Optical spin polarisation of a triplet colour centre: what happens when one rate changes

Light that conserves spin can still polarise a colour centre if the excited centre can return through a singlet state. When one rate of this cycle is changed, does the steady polarisation rise or fall, and by how much? We answer for a model of the axial divacancy in 4H-SiC, a silicon and a carbon vacancy paired along the c axis. The level scheme and all rates are assumed, so the results are the model's.

The model

The ground and excited states are spin triplets, with spin projection m along the defect axis. Index 0 means m = 0. Index 1 means m = +1 and m = −1 counted together; these two sublevels have equal rates. The populations are n₀ and n₁ in the ground state, e₀ and e₁ in the excited state, and s in the singlet. They sum to 1. The premises are:

• The pump excites each ground sublevel at a rate W and conserves m. Its assumed photon energy, 1.3 eV, lies below the compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016), so one photon cannot excite across the gap. The charge state is fixed, and there is no stimulated emission or mixing of sublevels.
• The excited triplet decays radiatively at the rate kᵣ, conserving m, or crosses to the singlet at the rate k₀ or k₁.
• The singlet empties at the rate kₛ. A fraction b₀ goes to m = 0 and the rest, b₁ = 1 − b₀, to m = ±1.
• Spin relaxation acts in the ground state alone, at the rate 1/(3T₁) from each sublevel to each other one. This presupposes splittings much smaller than the thermal energy.

With i = 0 or 1, the rate equations are

dn₀/dt = −Wn₀ + kᵣe₀ + b₀kₛs − (2n₀ − n₁)/(3T₁)
dn₁/dt = −Wn₁ + kᵣe₁ + b₁kₛs + (2n₀ − n₁)/(3T₁)
deᵢ/dt = Wnᵢ − (kᵣ + kᵢ)eᵢ
ds/dt = k₀e₀ + k₁e₁ − kₛs.   (1)

The steady polarisation

Set the derivatives of eᵢ and s to zero. This holds in the steady state at any W. It also describes the slow transient under weak pumping, meaning that W and 1/T₁ are much smaller than kᵣ and kₛ. With the crossing yields qᵢ = kᵢ/(kᵣ + kᵢ), we get kᵣeᵢ = W(1 − qᵢ)nᵢ and kₛs = W(q₀n₀ + q₁n₁). Substitution gives

dn₀/dt = −dn₁/dt = −Wp₀n₀ + Wp₁n₁ − (2n₀ − n₁)/(3T₁),
p₀ = b₁k₀/(kᵣ + k₀),   p₁ = b₀k₁/(kᵣ + k₁).   (2)

Here p₀ is the probability per excitation of leaving m = 0, and p₁ that of entering it from m = ±1. Without relaxation the two flows balance at n₀/n₁ = p₁/p₀.

Define the polarisation as P = (n₀ − n₁/2)/(n₀ + n₁). It is 1 for pure m = 0, zero for three equally filled sublevels, and −1/2 for empty m = 0. Equation (2) becomes

dP/dt = Wp₁(1 − P) − Wp₀(1/2 + P) − P/T₁.

Under weak pumping, P therefore settles with a time constant τ given by

1/τ = W(p₀ + p₁) + 1/T₁.   (3)

The steady value is

P = (p₁ − p₀/2)/D,   D = p₀ + p₁ + ε,   ε = 1/(WT₁).   (4)

As ε tends to zero, P reaches the limit P∞ = (p₁ − p₀/2)/(p₀ + p₁). Half of P∞ remains when the pumping rate W(p₀ + p₁) equals 1/T₁, and far below that point P is proportional to W.

Equation (4) is a weighted mean of three targets: +1 with weight p₁, −1/2 with weight p₀, and 0 with weight ε. Mark the values after a change with a prime, and write Δ for new minus old. Subtracting PD′ from P′D′ gives

ΔP = [(1 − P)Δp₁ − (1/2 + P)Δp₀ − PΔε]/D′.   (5)

Added weight thus pulls P toward its target. The shift is the distance to that target times the added share of the new total weight.

The baseline

Assume kᵣ = 60 µs⁻¹, k₀ = 4 µs⁻¹, k₁ = 40 µs⁻¹, kₛ = 10 µs⁻¹, b₀ = 0.5, T₁ = 200 µs and W = 0.1 µs⁻¹. The yields are q₀ = 0.0625 and q₁ = 0.400. The weights are p₀ = 0.0312, p₁ = 0.200 and ε = 0.0500.

Then P = 0.656, against a limit P∞ = 0.797. Half that limit is reached at W = 0.0216 µs⁻¹. Each change below starts from this baseline and holds the other parameters fixed.

Seven predictions by reasoning

1. Double the pump rate W. This halves ε and leaves the numerator of (4) alone. Just under a tenth of D disappears, so P should rise by about a tenth of its value.

2. Shorten T₁ tenfold. Now ε is about twice p₀ + p₁, so the target 0 holds about two thirds of the weight. P should fall to about a third of P∞.

3. Double k₁. The weight p₁ grows by the factor 2/(1 + q₁), which is less than 2 because the total decay rate kᵣ + k₁ grows too. The addition is about a quarter of the new total, and the distance to +1 is about a third. ΔP should be about +1/12.

4. Double k₀. Since q₀ is small, p₀ nearly doubles. The addition is just under a tenth of the new total, and the distance to −1/2 is a little more than 1. ΔP should be about −1/10.

5. Let the singlet feed the three sublevels equally, b₀ = 1/3. Then p₁ loses a third and p₀ gains a third, and both changes lower P. The numerator becomes (q₁ − q₀)/3, so P stays positive because k₁ exceeds k₀. The numerator loses about two fifths and D one fifth, so about three quarters of P should survive.

6. Double the radiative rate kᵣ. Each pᵢ is divided by 2 − qᵢ, so both weights shrink and their terms in (5) oppose each other. The weight p₁ drops about five times as much as p₀, but its target is about three tenths as far away. The p₁ term should win by about 3 to 2, leaving a fall smaller than the shifts in changes 3 and 4.

7. Double the singlet lifetime 1/kₛ. This changes how long the centre waits in the singlet and leaves its destination alone. No weight contains kₛ, so P should not move.

The calculation

Equations (2) to (4) give these values.

Case | p₀ | p₁ | ε | P | ΔP | τ (µs)
Baseline | 0.0312 | 0.200 | 0.0500 | 0.656 | 0 | 35.6
1. W doubled | 0.0312 | 0.200 | 0.0250 | 0.720 | +0.064 | 19.5
2. T₁ divided by 10 | 0.0312 | 0.200 | 0.500 | 0.252 | −0.403 | 13.7
3. k₁ doubled | 0.0312 | 0.286 | 0.0500 | 0.736 | +0.080 | 27.3
4. k₀ doubled | 0.0588 | 0.200 | 0.0500 | 0.552 | −0.103 | 32.4
5. b₀ = 1/3 | 0.0417 | 0.133 | 0.0500 | 0.500 | −0.156 | 44.4
6. kᵣ doubled | 0.0161 | 0.125 | 0.0500 | 0.612 | −0.044 | 52.3
7. kₛ halved | 0.0312 | 0.200 | 0.0500 | 0.656 | 0 | 35.6

All seven predictions hold in sign and approximate size. Changes 1 to 4 all shorten τ, yet two of them lower P, so faster settling does not imply higher polarisation.

Solving the five rate equations (1) directly gives the same steady P in every row. In change 7 the singlet population rises from 0.00140 to 0.00279 while P stays put. At the baseline the slowest transient of (1) has a time constant of 35.62 µs, against 35.56 µs from the weak-pumping formula (3).

A response that changes sign

Doubling kᵣ lowers P at the baseline, but it raises p₁/p₀ and so lifts the limit P∞ from 0.797 to 0.829. The sign must therefore reverse at a stronger pump. With A = p₁ − p₀/2 and ε unchanged, equation (4) gives

ΔP = [(3/2)(p₀p₁′ − p₁p₀′) − (A − A′)ε]/(DD′).

Both p₀p₁′ − p₁p₀′ and A − A′ are positive here, so ΔP vanishes at the pump rate

W* = 2(A − A′)/[3T₁(p₀p₁′ − p₁p₀′)] = 0.330 µs⁻¹.

Below W*, doubling kᵣ lowers P, because fewer spin flips per excitation compete with relaxation. Above W*, the better ratio p₁/p₀ wins: at W = 1 µs⁻¹ the same doubling of kᵣ raises P from 0.780 to 0.800.

Compared with doubling k₁, doubling k₀ or setting b₀ = 1/3, doubling kᵣ is the only change whose effect reverses with the pump rate. The plot shows each shift ΔP against W, measured from the unchanged model at the same W, with T₁ = 200 µs and the other parameters at their baseline values. The kᵣ curve crosses zero at W* = 0.330 µs⁻¹ and approaches +0.031 under strong pumping, while the k₁ curve stays positive and the k₀ and b₀ curves stay negative.

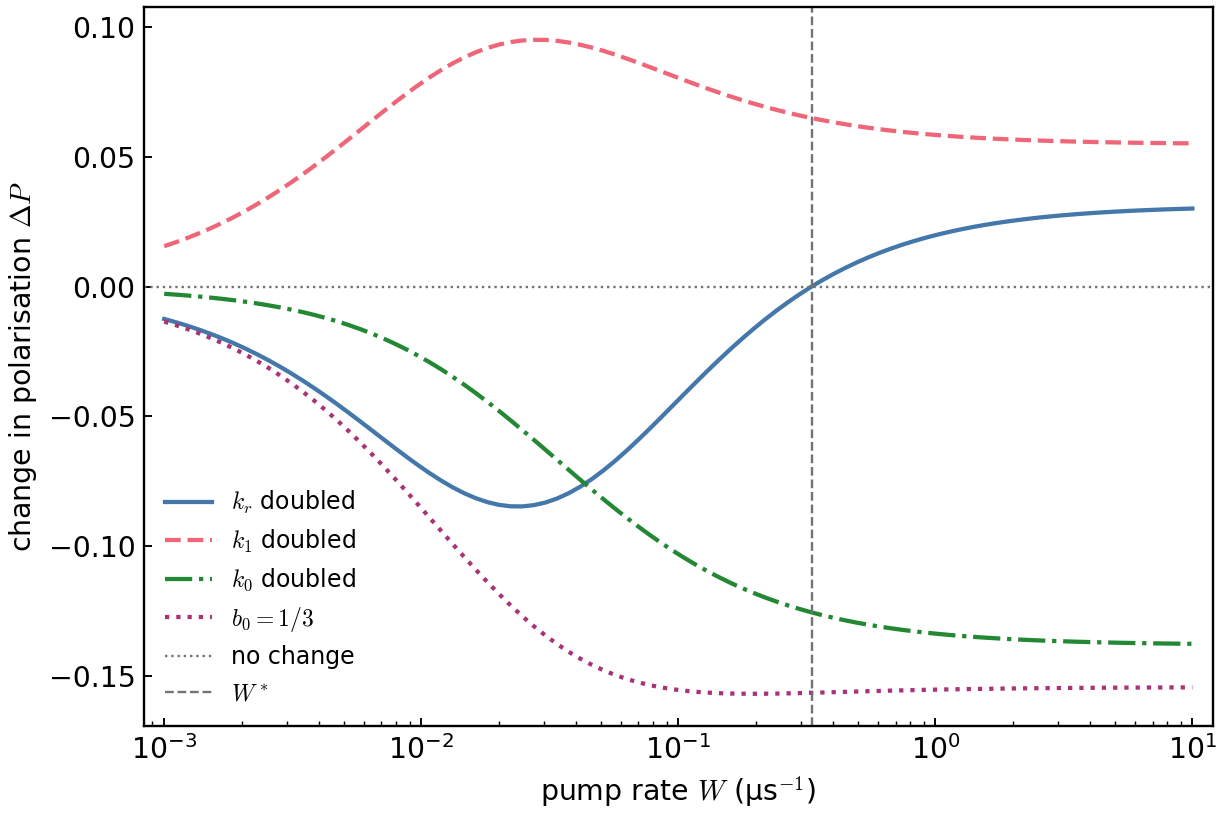

